\section{Coherent beat fraction in frequency-modulated ranging}

A frequency-modulated ranging circuit mixes the light returned by a target with light taken directly from the same laser. The phase noise of the two waves cancels in part, because the returned wave is a delayed copy of the reference. This section derives how the beat power divides between a narrow line, whose frequency encodes the distance, and a broad phase-noise pedestal. For a laser of Lorentzian full linewidth $\Delta\nu$ and a target at distance $R$, the fraction in the line is
\begin{equation}
\eta=\exp\!\left(-\frac{4\pi\,\Delta\nu\,R}{c}\right).
\label{eq:claim}
\end{equation}

\subsection{Premises and conventions}

The derivation rests on the following premises.

\begin{enumerate}
\item The laser has constant amplitude. Its optical frequency is swept linearly at the rate $\kappa\neq0$, in hertz per second, and the sweep does not alter the statistics of the phase noise $\phi(t)$.
\item Differences of $\phi$ between any set of times are jointly Gaussian with zero mean, and their statistics do not depend on the origin of time.
\item With the sweep switched off, the power spectrum of the laser field is a Lorentzian of full width at half maximum $\Delta\nu$, measured in ordinary frequency.
\item The target is a single stationary reflector. The air path has refractive index one, and the paths inside the circuit are matched, so that the returned wave lags the reference by
\begin{equation}
\tau=\frac{2R}{c}.
\label{eq:tau}
\end{equation}
\item The recorded interval lies within one linear sweep, for the reference and for the returned wave alike. Detector noise is left out of the model.
\end{enumerate}

Angle brackets denote an average over realisations of the phase noise. A correlation function $C(s)$ and its two-sided spectrum $S(f)$ are related by
\begin{equation}
S(f)=\int_{-\infty}^{\infty}C(s)\,e^{-i2\pi fs}\,ds,\qquad
C(s)=\int_{-\infty}^{\infty}S(f)\,e^{i2\pi fs}\,df .
\label{eq:wk}
\end{equation}

\subsection{From the linewidth to the phase variance}

Without the sweep, the field relative to its carrier is proportional to $e^{i\phi(t)}$. Its normalised spectrum is, by the third premise,
\begin{equation}
L(f)=\frac{\Delta\nu}{2\pi}\,\frac{1}{f^2+(\Delta\nu/2)^2},
\label{eq:lorentz}
\end{equation}
which falls to half its maximum at $f=\pm\Delta\nu/2$. The corresponding correlation function is $e^{-\pi\Delta\nu|s|}$. To verify this, insert the exponential into the first relation of \eqref{eq:wk}:
\begin{align}
\int_{-\infty}^{\infty}e^{-\pi\Delta\nu|s|}e^{-i2\pi fs}\,ds
&=2\int_0^\infty e^{-\pi\Delta\nu s}\cos(2\pi fs)\,ds\nonumber\\
&=\frac{2\pi\Delta\nu}{(\pi\Delta\nu)^2+(2\pi f)^2}=L(f).
\label{eq:ft}
\end{align}
Since a continuous correlation function is determined by its spectrum,
\begin{equation}
\left\langle e^{i[\phi(t+s)-\phi(t)]}\right\rangle=e^{-\pi\Delta\nu|s|}.
\label{eq:g1}
\end{equation}

The left side can also be written in terms of the phase variance. For a Gaussian variable $X$ of zero mean and variance $V$, completing the square in the exponent gives
\begin{equation}
\left\langle e^{iX}\right\rangle
=\frac{1}{\sqrt{2\pi V}}\int_{-\infty}^{\infty}e^{-\frac{1}{2}x^2/V+ix}\,dx
=e^{-V/2}.
\label{eq:gauss}
\end{equation}
Define the phase structure function
\begin{equation}
D(s)=\left\langle[\phi(t+s)-\phi(t)]^2\right\rangle .
\end{equation}
Equations \eqref{eq:g1} and \eqref{eq:gauss} then require $e^{-D(s)/2}=e^{-\pi\Delta\nu|s|}$, hence
\begin{equation}
D(s)=\gamma|s|,\qquad \gamma=2\pi\Delta\nu .
\label{eq:D}
\end{equation}
The variance of the phase difference grows in proportion to the delay. The rate $\gamma$ is twice the decay rate of the field correlation in \eqref{eq:g1}.

\subsection{The beat signal}

With the sweep on, the total phase of the reference wave is
\begin{equation}
\Phi(t)=2\pi\left(\nu_0t+\tfrac12\kappa t^2\right)+\phi(t),
\end{equation}
where $\nu_0$ is the optical frequency at $t=0$. The returned wave carries the phase $\Phi(t-\tau)$, apart from a constant that can be absorbed in the phase offset below. Subtracting the two phases gives
\begin{align}
\Phi(t)-\Phi(t-\tau)
&=2\pi\nu_0\tau+\pi\kappa\left[t^2-(t-\tau)^2\right]+\phi(t)-\phi(t-\tau)\nonumber\\
&=2\pi\kappa\tau\,t+\psi+\theta(t),
\label{eq:beatphase}
\end{align}
with
\begin{equation}
\psi=2\pi\nu_0\tau-\pi\kappa\tau^2,\qquad
\theta(t)=\phi(t)-\phi(t-\tau).
\end{equation}

Consider first a receiver that records both quadratures of the interference. Its two outputs form the complex beat
\begin{equation}
b(t)=A\,e^{i[2\pi f_bt+\psi+\theta(t)]},\qquad f_b=\kappa\tau=\frac{2\kappa R}{c},
\label{eq:b}
\end{equation}
with constant amplitude $A$. The beat power is $\langle|b|^2\rangle=A^2$, whatever the phase noise. Phase noise therefore redistributes the beat power in frequency without changing its total.

The part of the beat that repeats from one realisation to the next is its mean. Because $\theta$ is a phase difference over the delay $\tau$, it is Gaussian with variance
\begin{equation}
\langle\theta^2\rangle=D(\tau)=\gamma\tau .
\label{eq:vartheta}
\end{equation}
Equation \eqref{eq:gauss} gives
\begin{equation}
\langle b(t)\rangle=A\,e^{-\gamma\tau/2}\,e^{i(2\pi f_bt+\psi)} .
\label{eq:mean}
\end{equation}
This mean is a pure tone at $f_b$. Its power relative to $A^2$ is
\begin{equation}
\rho=\left(e^{-\gamma\tau/2}\right)^2=e^{-\gamma\tau}.
\label{eq:rho}
\end{equation}
The amplitude carries half the exponent and the power carries all of it. It remains to show that the rest of the power contains no further narrow line.

\subsection{Correlation function of the beat}

The correlation function of $b$ is
\begin{equation}
\langle b(t+s)b^*(t)\rangle=A^2e^{i2\pi f_bs}\,C(s),\qquad
C(s)=\left\langle e^{i[\theta(t+s)-\theta(t)]}\right\rangle .
\label{eq:corr}
\end{equation}
The exponent contains the phase at four times:
\begin{equation}
\theta(t+s)-\theta(t)=\phi_1-\phi_2-\phi_3+\phi_4,
\end{equation}
where
\begin{equation}
\phi_1=\phi(t+s),\quad \phi_2=\phi(t),\quad
\phi_3=\phi(t+s-\tau),\quad \phi_4=\phi(t-\tau).
\end{equation}

To find the variance, write the combination as $\sum_ja_j\phi_j$ with coefficients $a=(1,-1,-1,1)$. Their sum is zero, so each $\phi_j$ may be replaced by $u_j=\phi_j-\phi_2$. Using
\begin{equation}
u_ju_k=\tfrac12\left[u_j^2+u_k^2-(u_j-u_k)^2\right],
\end{equation}
the terms in $u_j^2$ and $u_k^2$ cancel on summation because $\sum_ka_k=0$. With $D_{jk}=\langle(\phi_j-\phi_k)^2\rangle$, this leaves
\begin{equation}
\left\langle\Bigl(\sum_ja_j\phi_j\Bigr)^2\right\rangle
=-\sum_{j<k}a_ja_kD_{jk}.
\end{equation}
The pairs $(1,2)$ and $(3,4)$ are separated by $s$, the pairs $(1,3)$ and $(2,4)$ by $\tau$, the pair $(1,4)$ by $s+\tau$, and the pair $(2,3)$ by $s-\tau$ up to a sign. Therefore
\begin{equation}
\left\langle[\theta(t+s)-\theta(t)]^2\right\rangle
=2D(s)+2D(\tau)-D(s+\tau)-D(s-\tau).
\label{eq:fourD}
\end{equation}
Insert \eqref{eq:D} and use $|s+\tau|+|s-\tau|=2\max(|s|,\tau)$:
\begin{equation}
\left\langle[\theta(t+s)-\theta(t)]^2\right\rangle
=2\gamma\left[|s|+\tau-\max(|s|,\tau)\right]
=2\gamma\min(|s|,\tau).
\label{eq:min}
\end{equation}
By \eqref{eq:gauss}, the correlation function is
\begin{equation}
C(s)=e^{-\gamma\min(|s|,\tau)}=
\begin{cases}
e^{-\gamma|s|}, & |s|<\tau,\\
e^{-\gamma\tau}, & |s|\ge\tau.
\end{cases}
\label{eq:C}
\end{equation}
The correlation decays until the separation equals the round-trip delay and then stays at the constant value $\rho$. This constant is the signature of a spectral line of zero intrinsic width.

\subsection{Line and pedestal}

Split the correlation function into its constant and a remainder of finite duration,
\begin{equation}
C(s)=\rho+p(s),\qquad
p(s)=
\begin{cases}
e^{-\gamma|s|}-e^{-\gamma\tau}, & |s|<\tau,\\
0, & |s|\ge\tau.
\end{cases}
\label{eq:split}
\end{equation}
The constant transforms into a Dirac delta function. The factor $e^{i2\pi f_bs}$ in \eqref{eq:corr} shifts the spectrum by $f_b$, so the beat spectrum is
\begin{equation}
S_b(f)=A^2\left[\rho\,\delta(f-f_b)+S_p(f-f_b)\right],
\label{eq:Sb}
\end{equation}
where $S_p$ is the transform of $p$. With $\omega=2\pi f$, the two terms of $p$ contribute
\begin{align}
2\int_0^\tau e^{-\gamma s}\cos\omega s\,ds
&=\frac{2}{\gamma^2+\omega^2}\left[\gamma-e^{-\gamma\tau}
(\gamma\cos\omega\tau-\omega\sin\omega\tau)\right],\\
2e^{-\gamma\tau}\int_0^\tau\cos\omega s\,ds
&=2e^{-\gamma\tau}\,\frac{\sin\omega\tau}{\omega}.
\end{align}
Subtract the second line from the first and bring the result to the common denominator $\gamma^2+\omega^2$. The terms in $\omega\sin\omega\tau$ cancel, and
\begin{equation}
S_p(f)=\frac{2\gamma}{\gamma^2+\omega^2}
\left[1-e^{-\gamma\tau}\left(\cos\omega\tau+
\frac{\gamma}{\omega}\sin\omega\tau\right)\right].
\label{eq:pedestal}
\end{equation}
At $\omega=0$ the quotient $\sin\omega\tau/\omega$ takes its limit $\tau$, which gives
\begin{equation}
S_p(0)=\frac{2}{\gamma}\left[1-e^{-\gamma\tau}(1+\gamma\tau)\right].
\label{eq:Sp0}
\end{equation}

Three properties identify $S_p$ as the pedestal. First, it is nonnegative: since $|\sin x|\le|x|$, the round bracket in \eqref{eq:pedestal} has magnitude at most $1+\gamma\tau$, and $1+\gamma\tau\le e^{\gamma\tau}$. Second, it is finite at every frequency and contains no delta function. Because $p(s)\ge0$, its transform obeys $S_p(f)\le\int p(s)\,ds=S_p(0)$, so the pedestal is highest at the beat frequency itself. Third, its area follows from the inverse transform at $s=0$:
\begin{equation}
\int_{-\infty}^{\infty}S_p(f)\,df=p(0)=1-e^{-\gamma\tau}.
\label{eq:area}
\end{equation}
The inversion is justified because $p$ is continuous and \eqref{eq:pedestal} is bounded by a constant times $1/(\gamma^2+\omega^2)$, which is integrable.

The line and the pedestal together contain all the beat power. The coherent fraction is thus $\eta=\rho$, and with \eqref{eq:tau} and \eqref{eq:D},
\begin{equation}
\eta=e^{-\gamma\tau}=e^{-2\pi\Delta\nu\,(2R/c)}
=\exp\!\left(-\frac{4\pi\,\Delta\nu\,R}{c}\right),
\label{eq:final}
\end{equation}
which is \eqref{eq:claim}. The sweep rate $\kappa$ sets the position of the line but does not enter the fraction.

\subsection{A single real photocurrent}

The same fraction holds for a receiver with one balanced pair of detectors, whose output is
\begin{equation}
i(t)=A\cos[2\pi f_bt+\psi+\theta(t)].
\end{equation}
The product of two cosines is half the sum of the cosines of the difference and of the sum of their arguments. Hence
\begin{align}
\langle i(t+s)i(t)\rangle
={}&\frac{A^2}{2}\cos(2\pi f_bs)\,C(s)\nonumber\\
&+\mathrm{Re}\left[\frac{A^2}{2}\,e^{i[4\pi f_bt+2\pi f_bs+2\psi]}K(s)\right],
\label{eq:real}
\end{align}
with $K(s)=\langle e^{i[\theta(t+s)+\theta(t)]}\rangle$. The first term uses the fact that $C$ is real. Since $\theta$ is stationary, $K$ does not depend on $t$, and the second term averages to zero over a long time for $f_b\ne0$. The remaining term gives lines at $\pm f_b$, each of power $\rho A^2/4$, and a total power $A^2/2$. The fraction in the two lines is again $\rho$.

\subsection{Finite record}

A record of duration $T$ broadens the delta function. The normalised spectral density of the record of the complex beat is
\begin{equation}
P_T(f)=\frac{1}{TA^2}\left|\int_0^Tb(t)\,e^{-i2\pi ft}\,dt\right|^2 .
\end{equation}
Write $b=\langle b\rangle+\delta b$. The cross terms vanish on averaging because $\langle\delta b\rangle=0$. The mean \eqref{eq:mean} contributes
\begin{equation}
P_{\rm coh}(f)=\rho\,T\left[\frac{\sin\pi(f-f_b)T}{\pi(f-f_b)T}\right]^2 ,
\end{equation}
whose first zeros lie at $f_b\pm1/T$. By Parseval's theorem its area is $\rho$, so the record length changes the width of the coherent peak and leaves its share of the power unchanged.

The height of the measured peak also contains a contribution from the pedestal beneath it. At $f=f_b$ the average density divided by $T$ is
\begin{equation}
\frac{\langle P_T(f_b)\rangle}{T}
=\frac{1}{T^2}\int_0^T\!\!\int_0^TC(t-t')\,dt\,dt'
=\frac{2}{T^2}\int_0^T(T-s)\,C(s)\,ds .
\label{eq:double}
\end{equation}
The last step collects all pairs of times with separation $s$: they occupy a length $T-s$, and each separation occurs with both signs. For $T>\tau$, inserting \eqref{eq:split} yields
\begin{equation}
\frac{\langle P_T(f_b)\rangle}{T}=\rho+\varepsilon,\qquad
\varepsilon=\frac{2}{T}\int_0^\tau\left(1-\frac{s}{T}\right)p(s)\,ds .
\end{equation}
Since $0\le1-s/T\le1$ and $p(s)\ge0$,
\begin{equation}
0\le\varepsilon\le\frac{S_p(0)}{T}.
\label{eq:bound}
\end{equation}
For a fixed delay the pedestal contribution to the normalised peak height therefore vanishes as $T\to\infty$, and the height tends to the coherent fraction.

\subsection{Consequences for range and linewidth}

Equation \eqref{eq:final} defines a distance at which the coherent fraction has fallen to $1/e$,
\begin{equation}
R_e=\frac{c}{4\pi\,\Delta\nu},\qquad \eta=e^{-R/R_e}.
\label{eq:Re}
\end{equation}
Doubling the target distance squares the fraction. Conversely, a required fraction $\eta$ at distance $R$ sets the largest permitted linewidth,
\begin{equation}
\Delta\nu_{\max}=\frac{c}{4\pi R}\,\ln\frac1\eta .
\end{equation}
Expressed as a loss of coherent beat power in decibels,
\begin{equation}
\mathcal L=-10\log_{10}\eta=\frac{10}{\ln10}\,\frac{4\pi\,\Delta\nu\,R}{c},
\label{eq:loss}
\end{equation}
the penalty is linear in both the distance and the linewidth.

How far away can a target stand before the narrow line loses most of its power to the pedestal? The figure shows the coherent fraction $\eta$ against the distance $R$ for linewidths $\Delta\nu$ of 0.1, 1 and 10 MHz. The curves have the same shape on the logarithmic distance axis and cross the level $1/e$ at $R_e$, which shrinks from 239 m to 23.9 m and 2.39 m as the linewidth grows.

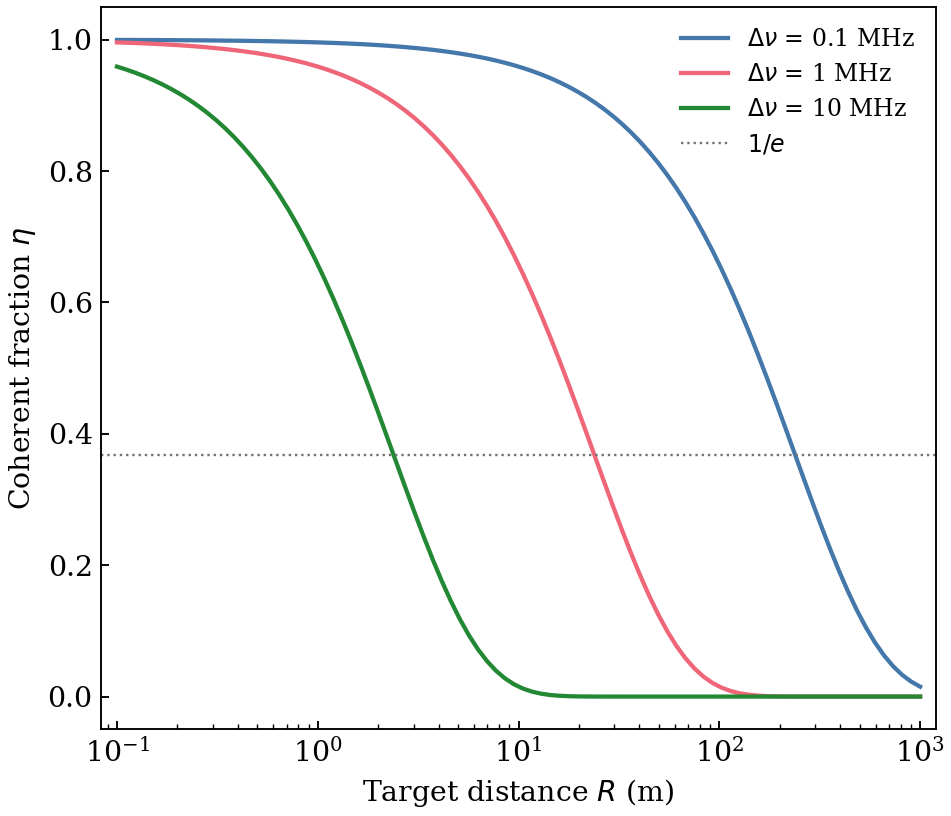

\subsection{Numerical illustration}

Let a distributed-feedback laser satisfying the stated noise model have a Lorentzian full linewidth of 1 MHz, and let the target stand at 10 m. The record lasts 0.1 ms.

The round-trip delay \eqref{eq:tau} is 66.7 ns. The variance of the beat phase \eqref{eq:vartheta} is 0.419 square radians, which corresponds to a root-mean-square phase of 0.647 rad. Equation \eqref{eq:final} then gives a coherent fraction
\begin{equation}
\eta=0.658,
\end{equation}
and the phase-noise pedestal holds the remaining fraction, 0.342. The loss of coherent beat power is 1.82 dB, and the distance $R_e$ is 23.9 m.

For this record the bound \eqref{eq:bound} on the pedestal contribution to the normalised peak height is 2.13 × 10⁻⁴. It is less than one thousandth of the coherent fraction, so the height of the peak in the averaged spectrum gives $\eta$ to within that relative margin. In this model the narrow line at 10 m retains 65.8 percent of the beat power.